# Indium content of an InCl₃–In₂Cl₆ vapour: limits and scaling

Chloride etching of indium phosphide carries indium away as vapour. A dimer molecule carries two indium atoms but contributes to the pressure as one molecule, so the indium content of the vapour depends on the dimerisation equilibrium as well as on the halide pressure.

## Premises and conventions

- The gas is ideal, and the reaction InCl₃ + InCl₃ = In₂Cl₆ is at equilibrium.
- InCl₃ (partial pressure $p_1$) and In₂Cl₆ (partial pressure $p_2$) are the indium species in the vapour.
- $P=p_1+p_2$ is the total indium halide pressure. Carrier gas, etchant and phosphorus species are not counted in $P$.
- $K=p_2/p_1^2$ has the dimension of an inverse pressure. It equals the dimensionless equilibrium constant divided by the standard pressure.
- $M=p_1+2p_2$ is the metal-equivalent pressure: the pressure the indium would exert if each atom sat in its own molecule.

Inserting $p_2=Kp_1^2$ into $P$ gives $Kp_1^2+p_1-P=0$. Its positive root is

$$p_1=\frac{1}{2}\,\frac{\sqrt{1+4KP}-1}{K},\qquad M=p_1+2(P-p_1)=2P-p_1 .$$

## Dimensional analysis

The quantities $M$, $P$ and $K$ contain one independent dimension, pressure. They therefore form two dimensionless groups, $M/P$ and $x=KP$. With $s=\sqrt{1+4x}$, the solution becomes

$$\frac{p_1}{P}=\frac{2}{1+s},\qquad \frac{M}{P}=f(x)=2-\frac{2}{1+s}.$$

Changing $P$ at constant $K$ and changing $K$ at constant $P$ thus move $M/P$ along the same curve. Since $s>1$ for $x>0$, the ratio lies between 1 and 2.

## Small and large $KP$

Write $u=p_1/P$, so that $u+xu^2=1$ and $f=2-u$.

**Small $x$.** Since $u\le 1$, the relation $u=1-xu^2$ gives $u\ge 1-x$. Hence $u^2\ge 1-2x$: for $x\le 1/2$ this follows by squaring, and for $x>1/2$ the right side is negative. Putting both bounds on $u^2$ back into $u=1-xu^2$ gives

$$1+x-2x^2\le f\le 1+x .$$

The vapour is monomeric to leading order, and the first correction is $M\approx P+KP^2$.

**Large $x$.** From $xu^2=1-u\le 1$ follows $u\le x^{-1/2}$. From $\sqrt{1+4x}\ge 2\sqrt{x}$ follows $u\ge x^{-1/2}-1/(2x)$. Therefore

$$2-\frac{1}{\sqrt{x}}\le f\le 2-\frac{1}{\sqrt{x}}+\frac{1}{2x}.$$

The vapour is dimeric to leading order, and the first correction is $M\approx 2P-\sqrt{P/K}$.

**Width of the transition.** An absolute error of at most $\varepsilon$ in $M/P$ is guaranteed for $1+x$ if $x\le\sqrt{\varepsilon/2}$, and for $2-x^{-1/2}$ if $x\ge 1/(2\varepsilon)$. The ratio of these two limits is $\varepsilon^{-3/2}/\sqrt{2}$.

The exact ratio $M/P=f(x)$ leaves the monomer value 1 quickly but approaches the dimer value 2 slowly, as the plot against $x=KP$ shows. The small-$x$ form $1+x$, cut off at 2, bounds it from above, and the large-$x$ form $2-x^{-1/2}$, cut off at 1, bounds it from below. No other parameter enters, so the curves hold for any $K$ and $P$.

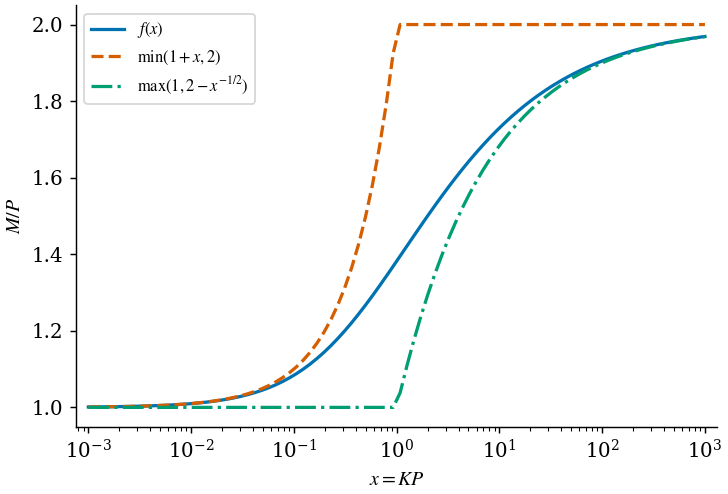

## Where the crossovers lie

Three criteria give three values of $KP$, all of order one:

| Criterion | $KP$ | $M/P$ |
|---|---|---|
| Half of the indium is in dimers, $p_1=2p_2$ | 3/4 | 4/3 |
| Leading forms of $p_1$ meet, $P=\sqrt{P/K}$ | 1 | $(5-\sqrt5)/2$ |
| Equal partial pressures, $p_1=p_2$ | 2 | 3/2 |

The first criterion also marks the steepest scaling. From $d\ln f/d\ln s=1/(1+s)$ and $d\ln s/d\ln x=\frac{1}{2}(1-s^{-2})$, the local exponent at constant $K$ is

$$\frac{\partial\ln M}{\partial\ln P}=1+\frac{1}{2}\,\frac{s-1}{s^2}.$$

It tends to 1 at both ends, as $1+x$ for small $x$ and as $1+1/(4\sqrt{x})$ for large $x$. The derivative of $(s-1)/s^2$ is $(2-s)/s^3$, so the maximum is at $s=2$, or $KP=3/4$. The exponent there is 1.125.

## Temperature and dimerisation enthalpy

Let $D>0$ be the heat released per mole of dimer formed, taken as independent of temperature. The van 't Hoff equation then gives

$$K(T)=K_0e^{\delta},\qquad \delta=\frac{D}{R}\left(\frac1T-\frac1{T_0}\right),$$

where $K_0=K(T_0)$. Both $D$ and $T$ enter through $\delta$. With $x_0=K_0P$ and $s_0=\sqrt{1+4x_0}$, the regimes at constant $P$ are:

- **Small $|\delta|$:** $M/P\approx f(x_0)+\delta\,\dfrac{s_0-1}{s_0(s_0+1)}$.
- **Cooling to $x_0e^{\delta}\gg1$:** $M/P\approx2-x_0^{-1/2}e^{-\delta/2}$. The correction varies with half the dimerisation enthalpy.
- **Heating to $x_0e^{\delta}\ll1$:** $M/P\approx1+x_0e^{\delta}$. As $T\to\infty$, $\delta$ tends to $-D/(RT_0)$, so this regime is reached if $x_0e^{-D/(RT_0)}\ll1$.

The temperature at which half of the indium is in dimers follows from $KP=3/4$:

$$\frac1{T^*}=\frac1{T_0}+\frac RD\ln\frac{3}{4K_0P}.$$

The temperature sensitivity is

$$\left(\frac{\partial\ln M}{\partial T}\right)_P=-\frac{1}{2}\,\frac{D}{RT^2}\,\frac{s-1}{s^2},$$

and its magnitude is at most 0.125 $D/(RT^2)$.

## When the etch rate fixes $M$

Let a stream of volumetric flow $Q$, measured at the temperature and pressure of the vapour, carry indium away at the molar rate $\dot n$. Then $\dot n=QM/(RT)$. In a steady state with no indium in the feed and none retained in a condensed phase other than InP, $\dot n$ is also the rate at which InP is consumed. At given $P$, $T$ and $Q$ it lies between $QP/(RT)$ and $2QP/(RT)$.

If $\dot n$ is given instead, $M$ is known. With $z=KM$, the relation $M=p_1+2Kp_1^2$ yields

$$p_1=\frac{1}{2}\,\frac{\sqrt{\frac{1}{4}+2z}-\frac{1}{2}}{K},\qquad P=\frac{M+p_1}{2}.$$

Expanding the root gives $P\approx M(1-z)$ for $z\ll1$ and $P\approx\frac{M}{2}\left(1+\frac{1}{\sqrt{2z}}\right)$ for $z\gg1$.

## Numbers for a model indium chloride vapour

The model uses an assumed $K_0$ of 0.002 Pa⁻¹ at $T_0$ = 700 K and an assumed $D$ of 120 kJ/mol. The numbers below are results of this model. At $T_0$:

| $P$ (Pa) | $KP$ | $p_1$ (Pa) | $M$ (Pa) | $M/P$ | Local exponent |
|---|---|---|---|---|---|
| 10 | 0.0200 | 9.81 | 10.2 | 1.02 | 1.02 |
| 100 | 0.200 | 85.4 | 115 | 1.15 | 1.09 |
| 1000 | 2 | 500 | 1500 | 1.50 | 1.11 |
| 10000 | 20 | 2000 | 18000 | 1.80 | 1.05 |

**Crossover pressures.** The three criteria, in the order of the crossover table, correspond to 375 Pa, 500 Pa and 1000 Pa. For $\varepsilon$ = 0.01, the small-$x$ form is guaranteed up to 35.4 Pa and the large-$x$ form from 25000 Pa upwards.

**Temperature.** At $P$ = 100 Pa, half of the indium is in dimers at $T^*$ = 658 K, which is below $T_0$. The high-temperature limit of $KP$ at this pressure is 2.22 × 10⁻¹⁰, so heating leads to the monomer regime. At $T_0$ the bound on the temperature sensitivity of $M$ is 0.368 percent per kelvin.

**Indium removal.** For $P$ = 100 Pa, $T=T_0$ and $Q$ = 0.001 m³/s, the stream removes 1.97 × 10⁻⁵ mol/s of indium. Counting each halide molecule as one indium atom would give 1.72 × 10⁻⁵ mol/s; the difference is the second indium atom in each dimer.